# Appendix: Diffusive clearing of an unswept dead leg

## A.1 The inverse problem

A closed manifold branch contains a trace of hydrogen chloride in nitrogen at 10 kPa and 300 K. Its length is 300 mm with a standard error of 2 mm, and its bore is 10 mm. One end is sealed and the other opens onto the manifold. A purge of clean nitrogen is commanded at time $t=0$. It reaches the mouth of the branch after an unknown delay $t_0$.

The measured quantity is the HCl column along the axis of the branch, divided by its value before the purge. This ratio is the mean remaining fraction $f$. The readings below are made for the exercise and rounded as data are.

| $t$ / s | $f$ |
|---:|---:|
| 200 | 0.312 |
| 300 | 0.182 |
| 400 | 0.110 |
| 500 | 0.0640 |
| 600 | 0.0388 |

Each reading has an independent relative standard error $s$ = 0.01, which includes rounding. The initial column, by which all readings are divided, contributes a common relative standard error $g$ = 0.01. The times are taken as free of error.

Three quantities are sought: the diffusion coefficient $D$ of HCl in the nitrogen, the delay $t_0$, and the time at which the mean fraction reaches $\varphi$ = 10⁻⁶.

## A.2 Forward model

Let $x$ run from the mouth at $x=0$ to the sealed end at $x=L$. The premises are a uniform cross-section, constant temperature and pressure, no gas circulation in the branch, and walls that neither take up nor release HCl. The HCl number density $c$ is uniform and equal to $c_0$ until $t_0$. From then on the purge holds it at zero at the mouth. For $t>t_0$,

$$
\frac{\partial c}{\partial t}=D\frac{\partial^2 c}{\partial x^2},\qquad c(0,t)=0,\qquad \left.\frac{\partial c}{\partial x}\right|_{x=L}=0 .
$$

Separated solutions that vanish at the mouth have the form $\sin(qx)\,e^{-Dq^2(t-t_0)}$. The sealed end requires $\cos(qL)=0$, so that

$$
q_n=\frac{(2n+1)\pi}{2L},\qquad n=0,1,2,\ldots
$$

The integral of $\sin^2(q_nx)$ over the branch is $L/2$, and different modes are orthogonal. Projecting the uniform initial density onto mode $n$ gives its coefficient,

$$
\frac{2}{L}\int_0^L\sin(q_nx)\,dx=\frac{2}{q_nL}=\frac{4}{(2n+1)\pi}.
$$

Averaging the mode over the length contributes another factor $1/(q_nL)$. With

$$
\tau=\frac{1}{Dq_0^2}=\frac{4L^2}{\pi^2D},\qquad \theta=\frac{t-t_0}{\tau},
$$

the mean remaining fraction is

$$
f=\frac{8}{\pi^2}\sum_{n=0}^{\infty}\frac{e^{-(2n+1)^2\theta}}{(2n+1)^2}.
$$

The sum of $1/(2n+1)^2$ from $n=0$ is $\pi^2/8$, which gives $f=1$ at $\theta=0$.

## A.3 Reduction to one mode

Separating the slowest mode gives

$$
f=\frac{8}{\pi^2}e^{-\theta}(1+\varepsilon),\qquad
\varepsilon=\sum_{n=1}^{\infty}\frac{e^{-[(2n+1)^2-1]\theta}}{(2n+1)^2}.
$$

For $n\ge1$ the bracket in the exponent is at least 8. Hence

$$
0<\varepsilon\le\left(\frac{\pi^2}{8}-1\right)e^{-8\theta}.
$$

The correction $\varepsilon$ tends to zero as $\theta$ grows, so $\tau$ is the final time constant and $8/\pi^2$ is the amplitude of the final exponential.

The bound can be expressed through the fraction itself. Because $\varepsilon$ is positive, $e^{-\theta}<\pi^2f/8$, and therefore

$$
\varepsilon<\left(\frac{\pi^2}{8}-1\right)\left(\frac{\pi^2f}{8}\right)^8 .
$$

This bound increases with $f$, so its largest value in the table belongs to the first reading. There it is 1.1 × 10⁻⁴, which is less than one fiftieth of $s$. The inference can therefore use

$$
\ln f=\ln\frac{8}{\pi^2}-r(t-t_0),\qquad r=\frac1\tau .
$$

The slope determines $D/L^2$, and the measured length then converts this ratio into $D$. The known amplitude makes the delay identifiable: without it, a change of amplitude could not be distinguished from a change of $t_0$.

## A.4 Inferring the parameters

Write $y_i=\ln f_i$ for the $M=5$ readings, with means $\bar t$ and $\bar y$. Define

$$
d_i=t_i-\bar t,\qquad S=\sum_i d_i^2 .
$$

To first order, a relative error in $f_i$ is an absolute error in $y_i$. The independent errors of the $y_i$ are thus equal, and unweighted least squares applies. The common error shifts all $y_i$ together and leaves the fitted line's slope unchanged. The fit gives

$$
r=-\frac{1}{S}\sum_i d_iy_i,\qquad
D=\frac{4L^2r}{\pi^2}.
$$

The line passes through $(\bar t,\bar y)$. It reaches a chosen fraction $\varphi$ at

$$
t_\varphi=\bar t+\frac{\bar y-\ln\varphi}{r}.
$$

Setting $\varphi=8/\pi^2$ in this formula gives the delay $t_0$. This is an extrapolation of the single-mode line; the full fraction at $t_0$ is 1.

For the tabulated readings, $\bar t$ = 400 s and $\bar y$ = −2.215. The slope gives $r$ = 0.00521 s⁻¹ and $\tau$ = 192 s. It follows that $D$ = 1.90 cm² s⁻¹ and $t_0$ = 15.5 s.

The sum of squared residuals divided by $s^2$ is 4.45. Five readings and two fitted parameters leave three degrees of freedom. For independent Gaussian errors the expected sum is 3 and its standard deviation is $\sqrt6$. The value found lies within one standard deviation of the expectation, so the residuals are compatible with the stated $s$.

The plot below shows the readings with the fitted single-mode line and the full series, both drawn for $\tau$ = 192 s and $t_0$ = 15.5 s. The two curves merge well before the first reading. Traced back, the line crosses $8/\pi^2$ at $t_0$, where the full fraction only begins to fall from 1.

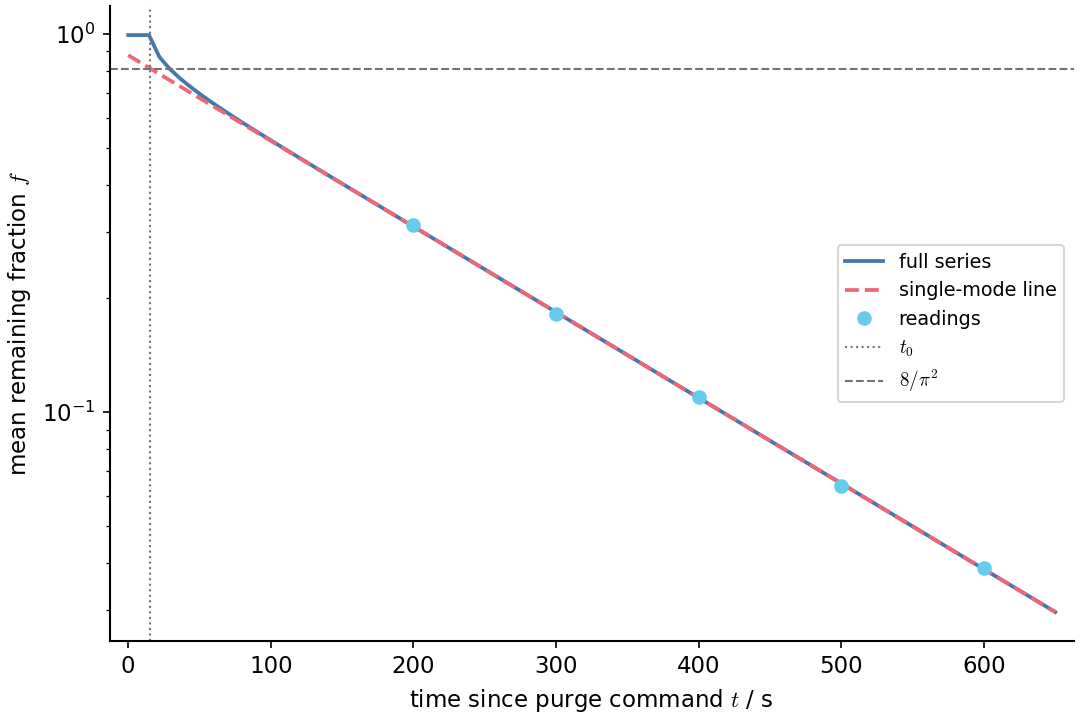

## A.5 How random errors carry through

Let the error of $y_i$ be $e_i+\gamma$, where the $e_i$ are independent with standard deviation $s$ and $\gamma$ is common with standard deviation $g$. Since $\sum_i d_i=0$, the common error drops out of the slope:

$$
\delta r=-\frac1S\sum_i d_ie_i,\qquad
\sigma_r^2=\frac{s^2}{S}.
$$

The error of the mean is $\delta\bar y=\gamma+\sum_i e_i/M$. Its variance and its covariance with the slope are

$$
\sigma_{\bar y}^2=\frac{s^2}{M}+g^2,\qquad
\operatorname{cov}(\bar y,r)=-\frac{s^2}{MS}\sum_i d_i=0 .
$$

The length error is independent of the readings. First-order propagation through $D\propto L^2r$ gives

$$
\left(\frac{\sigma_D}{D}\right)^2=
\left(\frac{\sigma_r}{r}\right)^2+
\left(\frac{2\sigma_L}{L}\right)^2 .
$$

The slope contributes 0.61 percent and the length 1.3 percent. The length is thus the larger source of error in $D$. Together they give $\sigma_D$ = 0.028 cm² s⁻¹.

For a time read from the fitted line, differentiation gives

$$
\delta t_\varphi=\frac{\delta\bar y-(t_\varphi-\bar t)\,\delta r}{r}.
$$

Because $\bar y$ and $r$ are uncorrelated,

$$
\sigma_{t_\varphi}^2=\frac{1}{r^2}
\left[\frac{s^2}{M}+g^2+\frac{(t_\varphi-\bar t)^2s^2}{S}\right].
$$

The last term grows with the square of the distance from the centre of the data. Applied to the delay, the formula gives $\sigma_{t_0}$ = 3.1 s. The inferred delay is more than four standard errors from zero.

The errors of the delay and the rate are correlated:

$$
\operatorname{corr}(t_0,r)=
\frac{(\bar t-t_0)\sigma_r}{r\,\sigma_{t_0}} .
$$

The value is 0.74. Its positive sign means that an overestimated rate tends to accompany an overestimated delay.

For the target fraction 10⁻⁶, the line gives $t_\varphi$ = 2625 s with a standard error of 14 s. This time is counted from the purge command and includes the delay. The prediction carries the premises of section A.2 down to the target, in particular the clean mouth and the inert walls.

## A.6 An uncorrected baseline

Suppose each reading contains the same small additive offset $b$. To first order it changes $y_i$ by $b/f_i$, and hence

$$
\delta r_b=-\frac{b}{S}\sum_i\frac{d_i}{f_i},\qquad
\delta\bar y_b=\frac{b}{M}\sum_i\frac1{f_i}.
$$

Late readings have the smallest $f_i$ and receive the largest logarithmic shifts. A positive offset therefore makes the inferred decay too slow.

For an offset $b$ = 0.0005, chosen for the exercise, the rate and the diffusion coefficient both change by −0.53 percent. Inserting both shifts into the expression for $\delta t_\varphi$ changes the inferred delay by −0.90 s and the predicted target time by 13 s. Reversing the sign of $b$ reverses these first-order shifts. They are systematic and are not included in the standard errors above.

## A.7 Transfer to another pressure

Let the carrier have number density $N$ and be at rest, while the trace gas drifts at velocity $u$. In a dilute gas with binary collisions, and for drift much slower than the thermal speeds, the momentum transferred per volume and time is $KcNu$, where $K$ depends on temperature. With the inertia of the drift neglected, this drag balances the partial-pressure gradient:

$$
k_{\mathrm B}T\frac{\partial c}{\partial x}=-KcNu .
$$

Comparing the flux $cu$ with Fick's law, and using $p=Nk_{\mathrm B}T$ for the carrier, gives

$$
D=\frac{k_{\mathrm B}T}{KN}=\frac{(k_{\mathrm B}T)^2}{Kp},\qquad
\tau=\frac{4L^2Kp}{\pi^2(k_{\mathrm B}T)^2}.
$$

At fixed temperature and length, the clearing time constant is proportional to pressure.

This argument requires gas collisions to control the transport. The elementary kinetic relation $D=\bar v\ell/3$, with the mean thermal speed $\bar v=\sqrt{8k_{\mathrm B}T/(\pi m)}$ and the HCl mass $m$ = 36.46 amu, defines a transport length $\ell$. The inferred $D$ gives $\ell$ divided by the bore as 1.4 × 10⁻⁴. This is below one thousandth, in accord with the continuum premise.

At 20 kPa and the same temperature, the predicted time constant is 384 s. Its relative standard error from the readings is $\sigma_r/r$, because the length cancels when one measured time constant is scaled to another pressure in the same branch. The delay $t_0$ belongs to the purge supply and is not scaled by this law.

## A.8 Inferred values

| Quantity | Value | Standard error |
|:---|---:|---:|
| $\tau$ at 10 kPa / s | 192 | 1.2 |
| $D$ at 10 kPa / cm² s⁻¹ | 1.90 | 0.028 |
| $t_0$ / s | 15.5 | 3.1 |
| $t_\varphi$ for $\varphi$ = 10⁻⁶ / s | 2625 | 14 |
| $\tau$ at 20 kPa / s | 384 | 2.3 |

These values follow from readings made for the exercise and are results of the model, not reference data for hydrogen chloride.